# Freezing of Sn-Ag-Cu balls on dispersed nucleants

Sn-Ag-Cu paste powder is melted as separate balls and cooled. The undercooling $\theta=\Delta T$ is the equilibrium temperature of tin with the melt minus the ball temperature. A ball counts as liquid until tin has nucleated in it.

**Question.** How does the fraction of balls still liquid at a given undercooling respond when the ball diameter, the Co or Zn addition, or the cooling rate is changed? What happens when the active sites lie on a pad instead?

## Law and premises

- Nucleants are points, placed independently and uniformly in the melt.
- Each nucleant has a fixed threshold and starts tin as soon as $\theta$ reaches it. There is no waiting time.
- One active nucleant freezes its ball, and no ball triggers another. Tin has no other source.
- Each ball has a uniform temperature and a constant volume $V$, and cools steadily from $\theta=0$.

Let a melt of volume $M$ contain $N$ nucleants with thresholds up to $\theta$, so that $n(\theta)=N/M$. One of them misses a given ball with probability $1-V/M=1-nV/N$. All of them miss it with probability $(1-nV/N)^N$. For $N\to\infty$ at fixed $n$, the expected liquid fraction is therefore

$$S(\theta)=e^{-V n(\theta)} .$$

For sites scattered in the same way over a fully wetted pad of area $A$, with $m(\theta)$ active sites per area and no nucleants in the volume, the same steps give $S=e^{-A\,m(\theta)}$.

## Prediction by reasoning

If a change multiplies the exponent $Vn$ by $k$, then

$$S_{\text{new}}=S_{\text{old}}^{\,k}.$$

Since $0<S_{\text{old}}<1$ at any $\theta$ with $n>0$, a factor $k>1$ lowers the liquid fraction.

1. **Diameter doubled, same alloy.** The volume grows by $k=8$. Fewer balls stay liquid.
2. **Co addition.** Let it multiply $n$ by an assumed factor $g$ at every undercooling. Then $k=g$, and for $g>1$ fewer balls stay liquid.
3. **Zn addition.** Let it multiply every threshold by an assumed factor $s<1$ and leave the number of nucleants unchanged. The nucleants active at $\theta$ are those whose old thresholds were at most $\theta/s$, so $n_{\text{new}}(\theta)=n(\theta/s)$. The whole freezing curve moves to smaller undercooling by the factor $s$.
4. **Faster cooling, same nucleants.** At rate $q$, the undercooling at time $t$ is $\theta=qt$. The liquid fraction at time $t$ is $e^{-Vn(qt)}$, which depends on $q$. At a given $\theta$ it is $e^{-Vn(\theta)}$, which does not. Balls freeze earlier, but at the same undercooling.

## Prediction by calculation

To obtain sizes, take the model spectrum

$$n(\theta)=n_r\left(\frac{\theta}{\theta_r}\right)^p .$$

The assumed parameters are $n_r$ = 5 × 10⁷ cm⁻³ and $p$ = 4, with the reference undercooling $\theta_r$ = 50 K. Setting $S=1/2$ gives the median undercooling

$$\theta_{50}=\theta_r\left(\frac{\ln 2}{V n_r}\right)^{1/p},\qquad
\frac{\theta_{50,\text{new}}}{\theta_{50,\text{old}}}=k^{-1/p}.$$

With this spectrum the Zn change has $k=s^{-p}$. The base ball has a diameter of 30 µm, and $V=\pi d^3/6$. The assumed addition factors are $g$ = 5 and $s$ = 0.8. Each row changes one condition of the base case.

| Case | $k$ | $S(\theta_r)$ | $\theta_{50}$ (K) |
|---|---:|---:|---:|
| Base | 1 | 0.493 | 49.8 |
| Diameter doubled | 8 | 0.00350 | 29.6 |
| Co addition | 5 | 0.0292 | 33.3 |
| Zn addition | 2.44 | 0.178 | 39.8 |
| Faster cooling | 1 | 0.493 | 49.8 |

For the last row the rate rises from 1 to 10 K/s. The median freezing time, counted from $\theta=0$, falls from 49.8 s to 4.98 s, while the median undercooling stays put.

Doubling the diameter shifts the freezing curve furthest towards small undercooling, ahead of the Co and Zn additions. The curves show $S(\theta)$ for the model spectrum with $p$ = 4, $\theta_r$ = 50 K and a base value $n_r$ = 5 × 10⁷ cm⁻³; the additions, with $g$ = 5 and $s$ = 0.8, are made at the base diameter of 30 µm. Each curve crosses the line $S=1/2$ at its median undercooling $\theta_{50}$, and the base curve holds for both cooling rates.

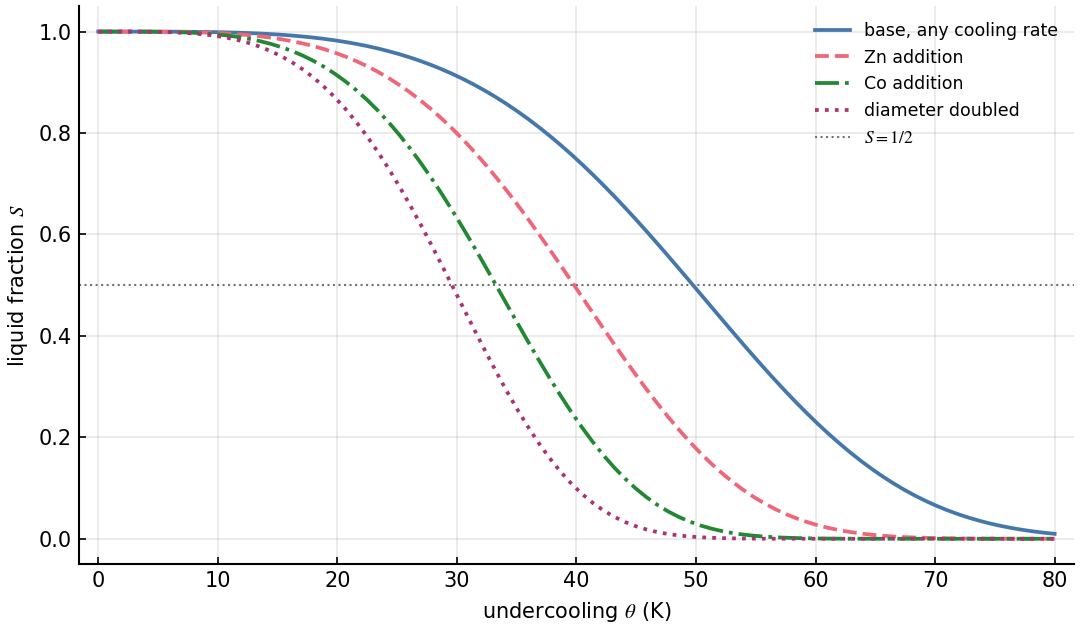

With this power-law spectrum, a Co addition with $g=s^{-p}$ gives the same curve as the Zn addition. The curve alone then cannot tell more nucleants from more potent ones.

## Moving the sites to the pad

Now consider a joint whose active sites all lie on its pad. Before calculating, read the exponent $Am$: doubling the pad diameter multiplies it by 4, whereas doubling the ball volume on the same pad leaves it unchanged.

Take a circular pad of diameter 200 µm and $m(\theta)=m_r(\theta/\theta_r)^p$, with assumed $m_r$ = 2 × 10³ cm⁻² and the same $p$ and $\theta_r$.

| Case | $k$ | $S(\theta_r)$ | $\theta_{50}$ (K) |
|---|---:|---:|---:|
| Base joint | 1 | 0.533 | 51.2 |
| Pad diameter doubled | 4 | 0.0810 | 36.2 |
| Ball volume doubled | 1 | 0.533 | 51.2 |

Under these premises, changing the ball volume at fixed pad area separates the two site locations: the freezing curve moves for nucleants in the volume and stays fixed for sites on the pad.